THREE-BODY ELECTRON–ION RECOMBINATION: LIMITS AND SCALING

1. Conventions and premises

Process: e + e + Ar⁺ → Ar + e, with the second electron carrying off energy.

Symbols:
C = e²/(4πε₀), the Coulomb strength (energy × length)
θ = k_B T, with T the electron temperature
m = electron mass, M = ion mass
n = electron density, nᵢ = density of singly charged ions
K = three-body coefficient, defined by dnᵢ/dt = −K n² nᵢ
ln = natural logarithm

Model (Thomson's capture radius):
(a) Electrons are classical and Maxwellian. Ions are fixed until section 7.
(b) Two charges interact strongly inside the radius at which the size of their Coulomb energy equals the mean kinetic energy of their relative motion, 3θ/2.
(c) Electrons cross the sphere around the ion on straight paths at the mean speed v. Their density inside equals n.
(d) The first electron–electron collision inside the sphere binds the electron that is being followed. Its partner belongs to a thermal background that takes up the energy.
(e) A bound electron counts as lost. Re-ionisation is left out.

Rules (b) to (e) set the numerical prefactor. The exponents follow from less, as section 2 shows.

2. Dimensional analysis

Premise: at low density K depends on C, m and θ alone. Write K = A C^a m^b θ^c, with A a pure number.

Units:
C: kg m³ s⁻²
m: kg
θ: kg m² s⁻²
K: m⁶ s⁻¹

Matching powers:
kg: a + b + c = 0
m: 3a + 2c = 6
s: −2a − 2c = −1

The third line gives a + c = 1/2. The first then gives b = −1/2, and the second gives a = 5, so c = −9/2:

K₀ = A C⁵ m^(−1/2) θ^(−9/2).

The determinant of the system is nonzero, so the exponents are unique. Halving T multiplies K₀ by 2^(9/2) = 22.6. A small relative change δT/T changes K₀ by −(9/2) δT/T.

More variables bring more dimensionless groups:
density: η = n (C/θ)³
ion mass and ion temperature Tᵢ: ε = m/M and τ = Tᵢ/T
quantum of action: θ/E_h, where E_h = m C²/ħ² is the Hartree energy

The power law is the limit in which the dependence on all of these drops out.

3. The prefactor

Capture radius from premise (b):
C/R = 3θ/2, so R = 2C/(3θ).

The same radius holds for two electrons. Their collision cross-section is σ = πR².

Mean speed: v = √(8θ/(πm)). The relative speed of two electrons follows from the reduced mass m/2 and equals √2 v. Each electron therefore collides at the frequency √2 n σ v.

Loss frequency per ion = electrons in the sphere × collision frequency:

K₀ n² = (4π/3) R³ n × √2 n πR² v
K₀ = (4√2/3) π² R⁵ v.

Inserting R and v:

K₀ = A C⁵ m^(−1/2) θ^(−9/2), with A = 2⁹ π^(3/2)/3⁶ = 3.91.

Origin of the exponent: R⁵ gives θ^(−5), and v gives θ^(1/2). Three powers of R come from the capture volume and two from the collision cross-section.

4. Density without screening: thin and opaque spheres

The product "number inside × collision frequency" assumes that few electrons collide during one crossing. Remove that assumption.

Collisions per unit path: √2 nσ. On a chord of length ℓ the collision probability is 1 − exp(−√2 nσℓ). For a uniform parallel beam the fraction of chords in dℓ is ℓ dℓ/(2R²), with 0 < ℓ < 2R. Set u = ℓ/(2R) and

X = 2√2 π n R³ (the opacity along a diameter).

The mean capture probability is

w(X) = ∫₀¹ 2u (1 − e^(−Xu)) du = 1 − 2[1 − (1 + X) e^(−X)]/X².

The loss frequency per ion is πR² v n w.

Small X: w = 2X/3 − X²/4 + …
K = K₀ (1 − 3X/8 + …).
The first term reproduces section 3.

Large X: w = 1 − 2/X² + …, up to exponentially small terms.
The loss frequency tends to πR² v n. This is a two-body law, linear in n, with a coefficient proportional to θ^(−3/2).

Crossover, where the two leading forms meet: 2X/3 = 1, so X = 3/2.

Whether a plasma can reach this crossover depends on screening.

5. Density with screening: the leading correction

Premise: electrons alone screen, with Debye length λ = √(ε₀θ/(n e²)) = √(θ/(4πCn)). Both the electron–ion and the electron–electron energies get the factor e^(−r/λ).

The capture radius r now obeys

(C/r) e^(−r/λ) = 3θ/2, or r = R e^(−r/λ).

Define s = R/λ. Then (r/λ) e^(r/λ) = s, which is the defining equation of the Lambert function W:

r = λ W(s) = R e^(−W), with W = W(s).

Relation to the density group: s² = 6πnR³ = (16π/9) η.

In the thin limit K scales as r⁵, hence K = K₀ e^(−5W). With opacity kept,

K = K₀ e^(−5W) g(X), where g(X) = 3w(X)/(2X),
X = 2√2 π n r³ = (√2/3) W² e^(−W).

Small s. From W = s − s² + … and g = 1 − 3X/8 + …, with X = (√2/3) s² + …:

K/K₀ = 1 − 5s + (35/2 − √2/8) s² + …

The leading correction is −5s, proportional to n^(1/2) T^(−3/2). It comes from screening. Opacity enters one order later, through the term with √2.

Limit of the premise. The number of electrons in a Debye sphere is

N_D = (4π/3) n λ³ = 2/(9s).

Debye screening averages over many electrons, which needs N_D ≫ 1, or s ≪ 2/9. At s = 2/9 the screening factor e^(−5W) equals 0.397.

Large s, as a property of the formula alone. Here W = ln s − ln W, so W ≈ ln s − ln ln s. The thin-sphere form is

K = (4√2/3) π² λ⁵ v W⁵,

which scales as n^(−5/2) T³ apart from the logarithmic factor W⁵. This range has N_D < 1 and lies outside the premise.

Fate of the two-body regime:
Without screening, X = 3/2 needs s = 3/√(2√2) = 1.78, beyond s = 2/9.
With screening, W² e^(−W) peaks at W = 2. The opacity then has the maximum (4√2/3) e^(−2) = 0.255, below 3/2.
On either count the two-body law is not reached within the premises. As density rises, the cubic law gives way to screening first.

6. Temperature at fixed density

The thin screened form gives a local exponent. Since s scales as T^(−3/2) and dW/d(ln s) = W/(1 + W),

d ln K/d ln T = −9/2 + (15/2) W/(1 + W).

High T (small s): −9/2 + 15s/2 + …
Low T (large s, formal): the exponent tends to +3, in agreement with section 5.

Lower edge of the power law: N_D = 1, or s = 2/9, at

θ_D = C (36πn)^(1/3).

Upper edge: the classical picture needs R to exceed the thermal length ħ/√(mθ). Their ratio is

R √(mθ)/ħ = (2/3) √(E_h/θ),

which equals 1 at θ_Q = 4E_h/9.

Window for the −9/2 law: θ_D ≪ θ ≪ θ_Q. The lower edge moves as n^(1/3). The upper edge does not depend on density.

7. Ion mass and ion temperature

Let the ions move with a Maxwellian at Tᵢ. The mean square relative speed of electron and ion is 3θ/m + 3k_B Tᵢ/M. With the reduced mass mM/(m + M), the mean relative kinetic energy is

(3θ/2) (1 + ετ)/(1 + ε).

By premise (b) the electron–ion radius becomes R(1 + ε)/(1 + ετ). The electron–electron radius stays R. In the thin limit the number of electrons in the sphere and their mutual collision frequency do not depend on how the sphere moves. Three powers of the electron–ion radius therefore carry the whole effect:

K/K₀ = [(1 + ε)/(1 + ετ)]³.

Light electrons, ε ≪ 1 and ετ ≪ 1: K/K₀ = 1 + 3ε(1 − τ) + …
Equal temperatures, τ = 1: K = K₀ for every mass ratio.
Hot ions, ετ ≫ 1: K/K₀ = (1 + ε)³ (ετ)^(−3) [1 − 3/(ετ) + …].
The crossover in ion temperature is τ = M/m, where ions move as fast as electrons.

8. Afterglow: recombination against a first-order loss

Premises: quasi-neutrality (nᵢ = n), uniform density, T held constant, K = K₀. All other losses, such as diffusion to the walls, are lumped into a frequency ν that does not depend on n or T:

dn/dt = −K₀ n³ − ν n, n(0) = n₀.

Crossover density, where both terms are equal:

n* = √(ν/K₀), proportional to ν^(1/2) T^(9/4).

Solution. Put y = 1/n². Then dy/dt = 2K₀ + 2νy, so

1/n² = (1/n₀² + K₀/ν) e^(2νt) − K₀/ν.

Early times, νt ≪ 1: n = (1/n₀² + 2K₀t)^(−1/2) to leading order. Recombination alone halves the density in 3/(2K₀n₀²).
Once 2K₀n₀²t ≫ 1 as well: n = (2K₀t)^(−1/2) (1 − νt/2 + …). The initial density has dropped out.

Late times, νt ≫ 1: n = n_a e^(−νt) [1 + (n_a²/2n*²) e^(−2νt) + …], with 1/n_a² = 1/n₀² + 1/n*².
For n₀ ≫ n* the amplitude n_a tends to n*. For n₀ ≪ n* it tends to n₀.

Crossover time for n₀ > n*, from n = n*:

t* = (1/2ν) ln[2/(1 + n*²/n₀²)].

Share of all electrons lost by recombination, with x = n₀/n*:

f = (1/n₀) ∫₀^n₀ K₀n²/(K₀n² + ν) dn = 1 − arctan(x)/x.

Small x: f = x²/3 − …
Large x: f = 1 − π/(2x) + …
Equal shares: f = 1/2 at x = 2.33.

Crossover temperature at the start of the afterglow, from K₀n₀² = ν:

θ* = [A C⁵ n₀²/(m^(1/2) ν)]^(2/9), proportional to n₀^(4/9) ν^(−2/9).

The small outer exponent makes θ* insensitive to the prefactor: doubling A raises θ* by the factor 2^(2/9) = 1.17.

9. Numbers for an Ar⁺ afterglow

Given: T = 2000 K, Tᵢ = 300 K, n₀ = 10¹³ cm⁻³, M = 39.95 amu.
Assumed: ν = 100 s⁻¹. Results that contain ν belong to this model discharge.

Lengths and coefficient at n₀:
R = 5.57 nm
λ = 976 nm
s = 0.00571, N_D = 38.9
K₀ = 2.77 × 10⁻²³ cm⁶ s⁻¹
K₀n₀² = 2770 s⁻¹

Corrections to K₀:
screening, leading term: −5s = −0.0285
screening and opacity in full: K/K₀ − 1 = −0.0280
ion motion: K/K₀ − 1 = 3.50 × 10⁻⁵

Temperature scan at n₀. The column K/K₀ holds screening and opacity. The exponent is the thin-sphere form of section 6.

T (K) | K₀ (cm⁶ s⁻¹) | s | K/K₀ | exponent | n* (cm⁻³)
1000 | 6.27 × 10⁻²² | 0.0161 | 0.924 | −4.38 | 3.99 × 10¹¹
2000 | 2.77 × 10⁻²³ | 0.00571 | 0.972 | −4.46 | 1.90 × 10¹²
4000 | 1.23 × 10⁻²⁴ | 0.00202 | 0.990 | −4.48 | 9.03 × 10¹²

Crossovers in density at T = 2000 K:
recombination equals first-order loss: n* = 1.90 × 10¹² cm⁻³
leading screening term reaches one tenth (s = 1/50): 1.23 × 10¹⁴ cm⁻³
N_D = 1: 1.52 × 10¹⁶ cm⁻³

Crossovers in temperature at n₀:
N_D = 1: θ_D/k_B = 174 K
equal shares of recombination and first-order loss over the whole afterglow: 2870 K
equal initial rates: θ*/k_B = 4180 K
R equal to the thermal length: θ_Q/k_B = 1.40 × 10⁵ K

The equal-share temperature lies below θ*/k_B. The density falls during the afterglow, and the cubic loss weakens faster than the linear one.

Decay at T = 2000 K:
halving time by recombination alone: 0.541 ms
crossover time t*: 3.29 ms
share lost by recombination: f = 0.737

Effect of the density-dependent K on the decay. In the range W < 2, both e^(−5W) and g(X) fall as n rises. The density drops from n₀, so K stays between its value at n₀ and K₀. The true solution of the screened model then lies between the two constant-K solutions. At t = 1 ms they give

n = 3.686 × 10¹² cm⁻³ with K₀,
n = 3.730 × 10¹² cm⁻³ with K(n₀).

Time t runs along the horizontal axis of the figure, which shows the density n with constant K₀ at T = 2000 K, n₀ = 10¹³ cm⁻³ and ν = 100 s⁻¹, beside recombination alone and the late form n_a e^(−νt). The full solution first follows the recombination curve, passes through n* at t*, and then joins the exponential, a straight line on the logarithmic density scale.

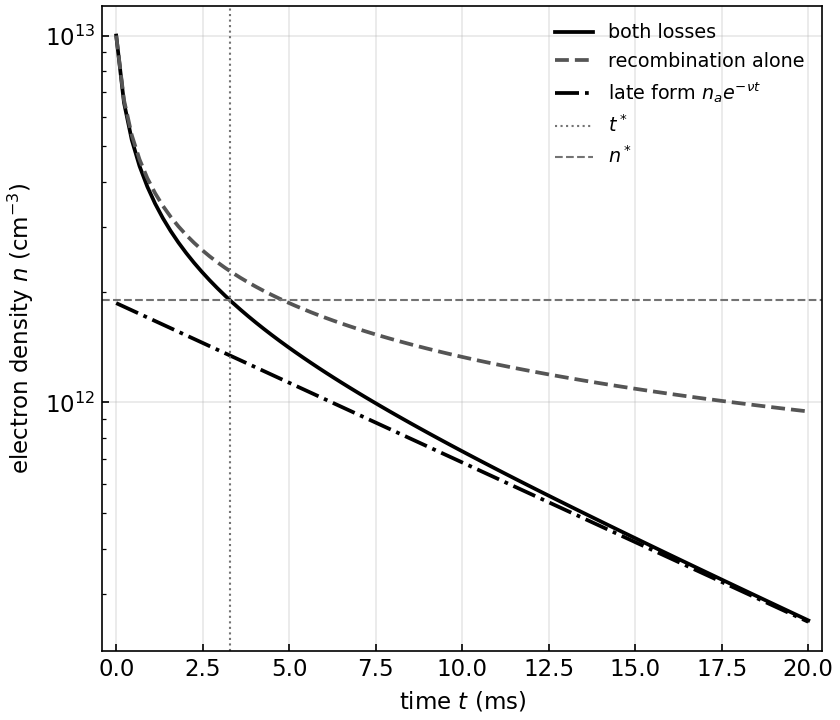

The scaling K₀ ∝ T^(−9/2) thus rests on three conditions: many electrons per Debye sphere, θ well below θ_Q, and ετ ≪ 1. The first-order loss leaves K₀ unchanged and decides, through n₀/n*, how much of the decay follows it.